# Cubic temperature law of the low-temperature boundary conductance

## Premises and conventions

I take a plane interface with unit normal $\hat z$ pointing from solid 1 into solid 2, and I ask for the heat flux $q$ per unit area from 1 to 2. These are my premises.

1. Each solid fills its half-space and is isotropic. Its phonons have three branches $j$ (one longitudinal, two transverse) with $\omega=c_jk$. A sum over $j$ has three terms, so the transverse speed enters twice.
2. Heat crosses the interface by phonons alone.
3. The phonons that travel towards the interface in solid $i$ have uncorrelated phases and the Bose–Einstein occupation at temperature $T_i$,
$$n(\omega,T_i)=\frac{1}{e^{\hbar\omega/k_BT_i}-1}.$$
4. The interface scatters linearly, conserves frequency and absorbs nothing. Of the normal energy flux that branch $j$ brings in at angle $\theta$ to the normal, it passes the fraction $t_j(\theta)$, summed over all outgoing branches. This fraction does not depend on frequency.
5. The linear dispersion and the constant $t_j$ are used at all frequencies. The section on the upper frequency limit shows how this becomes a low-temperature condition.

The conductance is defined with the temperatures of the two incoming populations:
$$G=\lim_{T_1,T_2\to T}\frac{q}{T_1-T_2}.$$

The angular integral, taken on the incident side, is
$$\Gamma_j=\int_0^{\pi/2}t_j(\theta)\cos\theta\sin\theta\,d\theta .$$
Since $0\le t_j\le1$, it satisfies $0\le\Gamma_j\le\tfrac12$.

## One-sided energy flow

I first count what solid 1 sends across. Each branch has $d^3k/(2\pi)^3$ modes per unit volume. A mode carries the thermal energy $\hbar\omega n$ and moves towards the interface with normal velocity $c_j\cos\theta$, where $0\le\theta<\pi/2$. Because the phases are uncorrelated, the energy fluxes of the modes add:
$$Q_{12}(T)=\sum_j\int_{k_z>0}\frac{d^3k}{(2\pi)^3}\,\hbar\omega\,n(\omega,T)\,c_j\cos\theta\;t_j(\theta).$$

I left out the zero-point energy. It does not depend on temperature, so it drops out of the derivative that gives $G$.

In spherical coordinates $d^3k=k^2\,dk\,\sin\theta\,d\theta\,d\varphi$. The azimuth gives $2\pi$, and the polar integral is $\Gamma_j$:
$$Q_{12}(T)=\sum_j\frac{\Gamma_j}{4\pi^2}\int_0^\infty k^2\,\hbar\omega\,n(\omega,T)\,c_j\,dk .$$

With $k=\omega/c_j$ I have $c_jk^2\,dk=\omega^2\,d\omega/c_j^2$. Of the three powers of $1/c_j$ in the density of modes, one is cancelled by the velocity. Hence
$$Q_{12}(T)=\sum_j\frac{\Gamma_j}{4\pi^2c_j^2}\int_0^\infty\hbar\omega^3n(\omega,T)\,d\omega .$$

## The frequency integral

I set $x=\hbar\omega/k_BT$, so that
$$\int_0^\infty\hbar\omega^3n\,d\omega=\frac{k_B^4T^4}{\hbar^3}\int_0^\infty\frac{x^3}{e^x-1}\,dx .$$

For $x>0$ the geometric series gives $1/(e^x-1)=\sum_{m\ge1}e^{-mx}$. All terms are positive, so I may integrate term by term:
$$\int_0^\infty\frac{x^3}{e^x-1}\,dx=\sum_{m=1}^\infty\frac{3!}{m^4}=6\,\zeta(4)=\frac{\pi^4}{15}.$$

The one-sided flow is therefore
$$Q_{12}(T)=\frac{\pi^2k_B^4T^4}{60\hbar^3}\sum_j\frac{\Gamma_j}{c_j^2}.$$

## Net flow and the conductance

Solid 2 sends back a flow $Q_{21}(T_2)$, built in the same way from its own speeds and transmissions. The net flux is
$$q=Q_{12}(T_1)-Q_{21}(T_2).$$

At equal temperatures the second law requires $q=0$, so $Q_{21}(T)=Q_{12}(T)$ for every $T$. Both flows are proportional to $T^4$, hence their coefficients agree:
$$\sum_{j}\frac{\Gamma_j^{(1)}}{\big(c_j^{(1)}\big)^2}=\sum_{j}\frac{\Gamma_j^{(2)}}{\big(c_j^{(2)}\big)^2}.$$

Either solid may thus serve as the incident side, provided that speeds, angles and transmissions all belong to that side. The net flux becomes
$$q=\frac{\pi^2k_B^4}{60\hbar^3}\left(T_1^4-T_2^4\right)\sum_j\frac{\Gamma_j}{c_j^2}.$$

I write $T_{1,2}=T\pm\delta/2$. Factoring the difference of fourth powers gives
$$T_1^4-T_2^4=(T_1-T_2)(T_1+T_2)(T_1^2+T_2^2)=4T^3\delta\left(1+\frac{\delta^2}{4T^2}\right).$$

Dividing $q$ by $\delta$ and letting $\delta\to0$, I obtain the cubic law:
$$\boxed{G=\frac{\pi^2k_B^4T^3}{15\hbar^3}\sum_j\frac{\Gamma_j}{c_j^2}}$$

The bracket before the limit also shows the effect of a finite temperature drop. At fixed mean temperature $T$, the ratio $q/\delta$ exceeds $G$ by the relative amount $\delta^2/4T^2$.

## Check through the heat capacity

The heat capacity per volume of one branch follows from the same mode count over all directions:
$$C_j=\int_0^\infty\frac{k^2\,dk}{2\pi^2}\,\hbar\omega\,\frac{\partial n}{\partial T}
=\frac{k_B^4T^3}{2\pi^2\hbar^3c_j^3}\int_0^\infty\frac{x^4e^x}{(e^x-1)^2}\,dx .$$

Integration by parts turns the last integral into $4\int_0^\infty x^3/(e^x-1)\,dx=4\pi^4/15$, since the boundary terms vanish. So
$$C_j=\frac{2\pi^2k_B^4T^3}{15\hbar^3c_j^3},\qquad G=\frac12\sum_jC_jc_j\Gamma_j .$$

The factor $\tfrac12$ has a direct origin: the solid-angle element divided by $4\pi$ is $\tfrac12\sin\theta\,d\theta$ after the azimuthal integration. The $T^3$ of the conductance is the $T^3$ of the heat capacity, because neither $c_j$ nor $\Gamma_j$ depends on temperature.

## Check of the two-sided equality on a specular interface

I test the equality of the two sides on shear waves polarised parallel to the interface and perpendicular to the plane of incidence. The solids have densities $\rho_i$ and shear speeds $c_i$. Let a wave of unit amplitude arrive from solid 1, with reflected amplitude $r$ and transmitted amplitude $s$.

Continuity of displacement gives $1+r=s$. The shear traction is proportional to $\rho_ic_i\cos\theta_i$ times the amplitude, with opposite signs for the two directions of travel. With $a=\rho_1c_1\cos\theta_1$ and $b=\rho_2c_2\cos\theta_2$, continuity of traction gives $a(1-r)=bs$. Therefore
$$r=\frac{a-b}{a+b},\qquad t=1-|r|^2=\frac{4ab}{(a+b)^2}\quad\text{for real }b .$$

This $t$ is symmetric in $a$ and $b$. The wavevector component along the interface is conserved, so both solids share the value $p=\sin\theta_i/c_i$. When $p$ exceeds the inverse speed of solid 2, $\cos\theta_2$ is imaginary, so $|a-b|=|a+b|$ and $t=0$.

Changing variables with $dp=\cos\theta_i\,d\theta_i/c_i$, I find
$$\frac{\Gamma_i}{c_i^2}=\int_0^{1/c_i}t(p)\,p\,dp .$$

The integrand is the same function on both sides and vanishes beyond the smaller of $1/c_1$ and $1/c_2$. Hence $\Gamma_1/c_1^2=\Gamma_2/c_2^2$, as the second law demands. The critical angle is contained in $\Gamma_j$ and needs no further factor.

## An upper bound

Let $S_i=\sum_j 1/\big(c_j^{(i)}\big)^2$. Putting $\Gamma_j\le\tfrac12$ into the cubic law on each side in turn gives
$$G\le\frac{\pi^2k_B^4T^3}{30\hbar^3}\,\min(S_1,S_2).$$

The solid with the smaller $S_i$ therefore sets a ceiling, whatever the transmission is. For two identical solids with $t_j=1$ the bound is reached and $G$ remains finite. This follows from the definition of $G$: the temperatures are those of the two incoming populations, and these differ even where nothing reflects.

## The upper frequency limit

Suppose the linear dispersion and the constant transmission hold up to a frequency $\omega_c$. With $x_c=\hbar\omega_c/k_BT$, the fraction of the boxed result that comes from frequencies above $\omega_c$ is
$$f(x_c)=\frac{15}{4\pi^4}\int_{x_c}^\infty\frac{x^4e^x}{(e^x-1)^2}\,dx .$$

The full integral converges, so $f\to0$ as $x_c\to\infty$. At fixed $\omega_c$ this is the limit $T\to0$. The integrand is positive, so $f$ falls monotonically with $x_c$. At $x_c=$ 20 it is 1.6 × 10⁻⁵.

The plot below shows $f$ on a logarithmic scale against $x_c$; no other parameter enters. For small $x_c$ nearly the whole boxed result comes from above the limit, and at $x_c=10$ the fraction is still 0.027. Beyond that it drops by orders of magnitude, so a moderate increase of $x_c$ is enough to make the cubic law accurate under these premises.

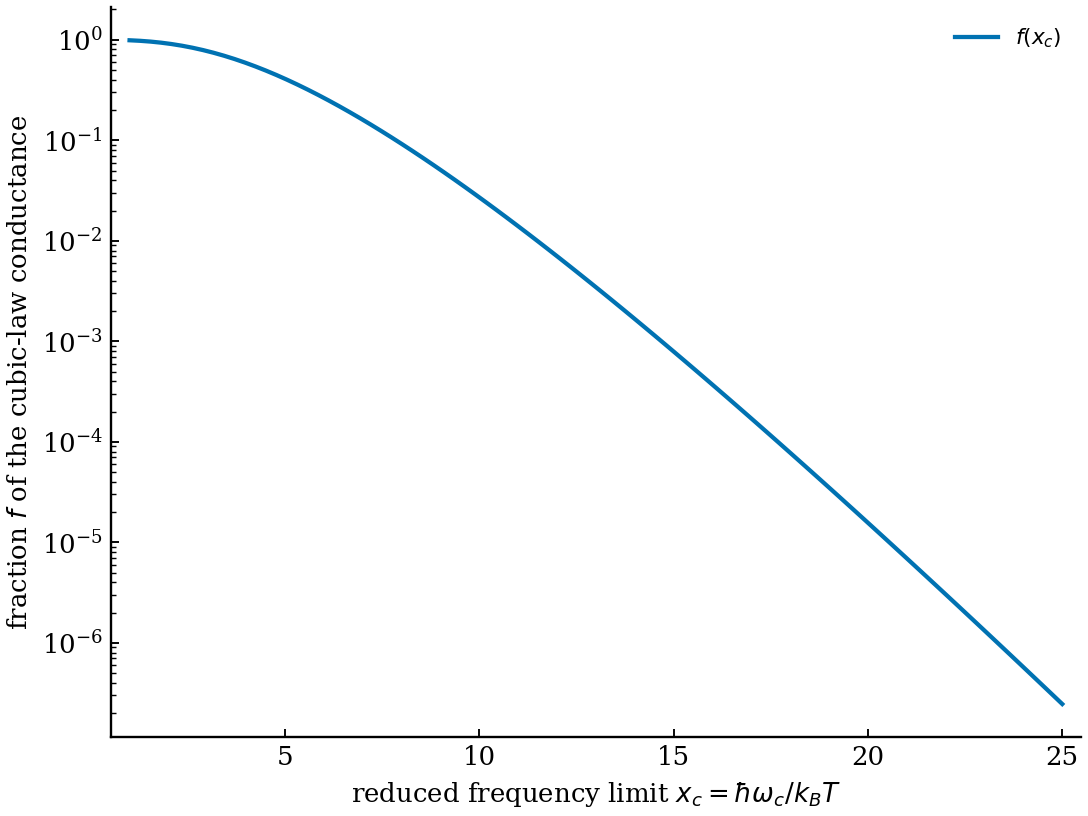

In a Debye solid with $N$ primitive cells per volume, each acoustic branch has $N$ modes per volume. They fill a sphere of radius $k_D$ with $k_D^3/(6\pi^2)=N$, so the lowest branch limit is $\omega_c=c_T(6\pi^2N)^{1/3}$, with $c_T$ the transverse speed and $c_T<c_L$.

## A closed transmission: diffuse scattering

For the illustration I need $t_j$. I assume that a phonon loses all memory of its branch, its direction and its side of origin when it meets the interface. Then $t_j(\theta)$ is one number per side, $t_{12}$ or $t_{21}$, and $\Gamma_j$ is half of it.

Loss of memory means that the probability of ending in solid 2 is the same for arrivals from either side. From solid 1 it is $t_{12}$, and from solid 2 it is $1-t_{21}$. The equality of the two one-sided flows supplies the second condition:
$$t_{12}+t_{21}=1,\qquad t_{12}S_1=t_{21}S_2 .$$

The solution is
$$t_{12}=\frac{S_2}{S_1+S_2},\qquad t_{21}=\frac{S_1}{S_1+S_2}.$$

Neither value depends on frequency, as premise 4 requires. The cubic law becomes
$$G=\frac{\pi^2k_B^4T^3}{30\hbar^3}\,\frac{S_1S_2}{S_1+S_2}.$$

## From crystal stiffness to two speeds

Niobium and sapphire are crystals, while premise 1 asks for isotropic solids. I replace each crystal by an isotropic model solid with moduli $M=\rho c_L^2$ and $\mu=\rho c_T^2$, fixed by two averages over the propagation direction $\hat n$.

The first is the average longitudinal stiffness. With $\langle n_in_jn_kn_l\rangle=(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})/15$,
$$M=\langle C_{ijkl}n_in_jn_kn_l\rangle=\frac{C_{iijj}+2C_{ijij}}{15}.$$

The second is the average of $\rho\sum_jc_j^2$, which is the trace of the matrix $C_{ijkl}n_jn_l$ that determines the speeds. With $\langle n_jn_l\rangle=\delta_{jl}/3$,
$$M+2\mu=\frac{C_{ijij}}{3}.$$

In two-index notation I define $A=C_{11}+C_{22}+C_{33}$, $B=C_{12}+C_{13}+C_{23}$ and $D=C_{44}+C_{55}+C_{66}$. Then $C_{iijj}=A+2B$ and $C_{ijij}=A+2D$, which gives
$$M=\frac{3A+2B+4D}{15},\qquad\mu=\frac{A-B+3D}{15}.$$

For cubic niobium $A=3C_{11}$, $B=3C_{12}$ and $D=3C_{44}$. For trigonal sapphire $C_{22}=C_{11}$, $C_{23}=C_{13}$, $C_{55}=C_{44}$ and $C_{66}=(C_{11}-C_{12})/2$. The constant $C_{14}$ has the tensor form $C_{1123}$ and does not enter either sum.

## Illustration: niobium film on sapphire at 1 K

Solid 1 is a model niobium film, treated as a half-space, and solid 2 is the sapphire. The compiled stiffnesses in GPa are listed below. As a premise, I use them unchanged at 1 K.

| Solid | $C_{11}$ | $C_{12}$ | $C_{44}$ | $C_{33}$ | $C_{13}$ | Source |
|---|---|---|---|---|---|---|
| Nb | 246.5 | 134.5 | 28.73 | $=C_{11}$ | $=C_{12}$ | Blaschke |
| Al₂O₃ | 497.4 | 162.8 | 146.8 | 500.9 | 116 | $C_{11}$: Liu 2023; others: Oses 2018 |

For the film I use an assumed mass density of 8600 kg/m³. For sapphire I compute the density from the compiled lattice constants $a=$ 4.7589 Å and $c=$ 12.991 Å (Lallet 2009). The hexagonal cell has volume $\tfrac{\sqrt3}{2}a^2c$ and holds six formula units, which gives 3990 kg/m³.

The moduli and speeds follow:

| Solid | $M$ (GPa) | $\mu$ (GPa) | $c_L$ (m/s) | $c_T$ (m/s) | $S$ (s²/m²) |
|---|---|---|---|---|---|
| Model Nb film | 225 | 39.6 | 5110 | 2150 | 4.72 × 10⁻⁷ |
| Model sapphire | 475 | 166 | 1.09 × 10⁴ | 6440 | 5.66 × 10⁻⁸ |

Here $S=1/c_L^2+2/c_T^2$. The diffuse transmissions are $t_{12}=$ 0.107 from film to sapphire and $t_{21}=$ 0.893 from sapphire to film. The film has the larger $S$, so the sapphire sets the ceiling on $G$.

I check the frequency limit before using the law. The body-centred cubic film has one atom per primitive cell, and the hexagonal cell of sapphire holds three primitive cells. The smaller of the two transverse limits gives $x_c=$ 244. This exceeds 20, so the fraction $f$ is below the value computed above.

The boundary conductance of the model is
$$G=\frac{\pi^2k_B^4T^3}{30\hbar^3}\,\frac{S_1S_2}{S_1+S_2},$$
which evaluates to **515 W/(m² K)** at 1 K. The ceiling from the sapphire side is 576 W/(m² K). The ratio of the two is $t_{21}$, as the formulas for $G$ and for the bound require.

A heat flux of 1 W/m² then produces a temperature drop $\delta=q/G$ of 0.00194 K between the incoming populations. The relative correction $\delta^2/4T^2$ is 9.4 × 10⁻⁷. At half the temperature the conductance is one eighth as large, and the same flux needs eight times the drop in the linear law.